# Doping from a single capacitance reading

The lines show the calculated capacitance per unit length of silicon p-n junctions in a rib waveguide, used as optical phase shifters. Each junction is abrupt and uniformly doped. $N_a$ is the acceptor density, $V_b$ the built-in voltage and $V$ the reverse bias. A fringing field adds a capacitance $C_f$ that depends on neither doping nor bias.

The black diamond is a new device, known at one bias only. It shares the others' geometry, $V_b$, $C_f$ and ratio of donors to acceptors.

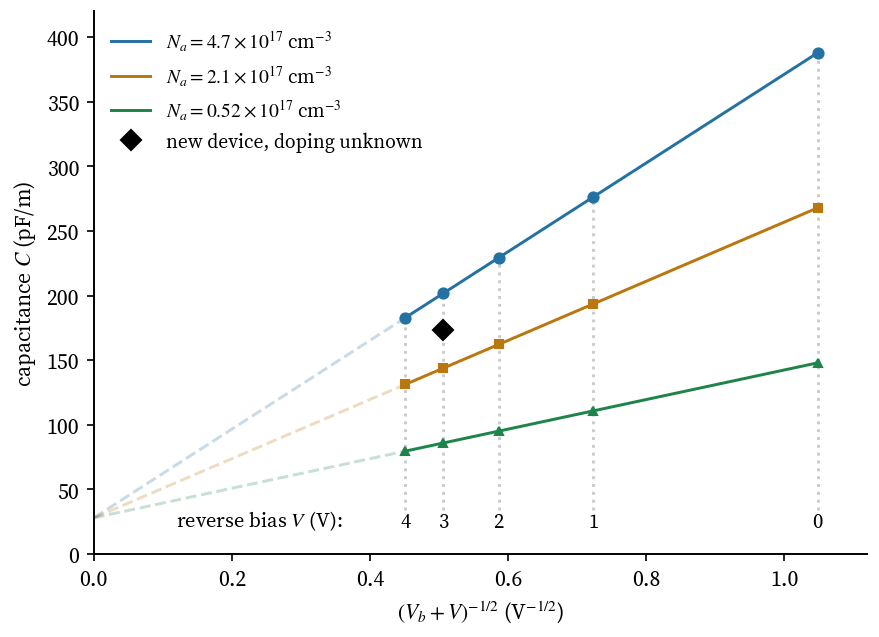

**(a)** Find the acceptor density of the new device.

**(b)** At what reverse bias will it have the capacitance that the orange device has at 1 V?

## Solution

**(a)** The junction acts as a plate capacitor whose gap is the depletion width $W$. With the donor-to-acceptor ratio fixed, $W \propto \sqrt{(V_b+V)/N_a}$, so

$$C - C_f \propto \sqrt{\frac{N_a}{V_b+V}}.$$

The dashed extensions meet on the left axis, where the junction term vanishes. The height of that meeting point is $C_f$.

Now follow the dotted line through the diamond. Measured upwards from the level of $C_f$, the diamond stands at about 145 pF/m and the blue point at about 174 pF/m. The bias is the same for both, so

$$N_a \approx 4.7\times10^{17}\left(\frac{145}{174}\right)^2 \approx 3.3\times10^{17}\ \text{cm}^{-3}.$$

**(b)** Equal capacitance means equal $N_a/(V_b+V)$: the total voltage must grow in proportion to the doping. The zero-bias points lie at $x \approx 1.05$ V$^{-1/2}$, which gives $V_b = 1/x^2 \approx 0.91$ V. Hence

$$V_b+V \approx \frac{3.3}{2.1}\,(0.91+1)\ \text{V} \approx 3.0\ \text{V}, \qquad V \approx 2.1\ \text{V}.$$

To check this with a ruler, draw the new device's line from the common intercept through the diamond. Then go horizontally left from the orange 1 V point: you meet the new line almost on the 2 V dotted line.

Cost: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
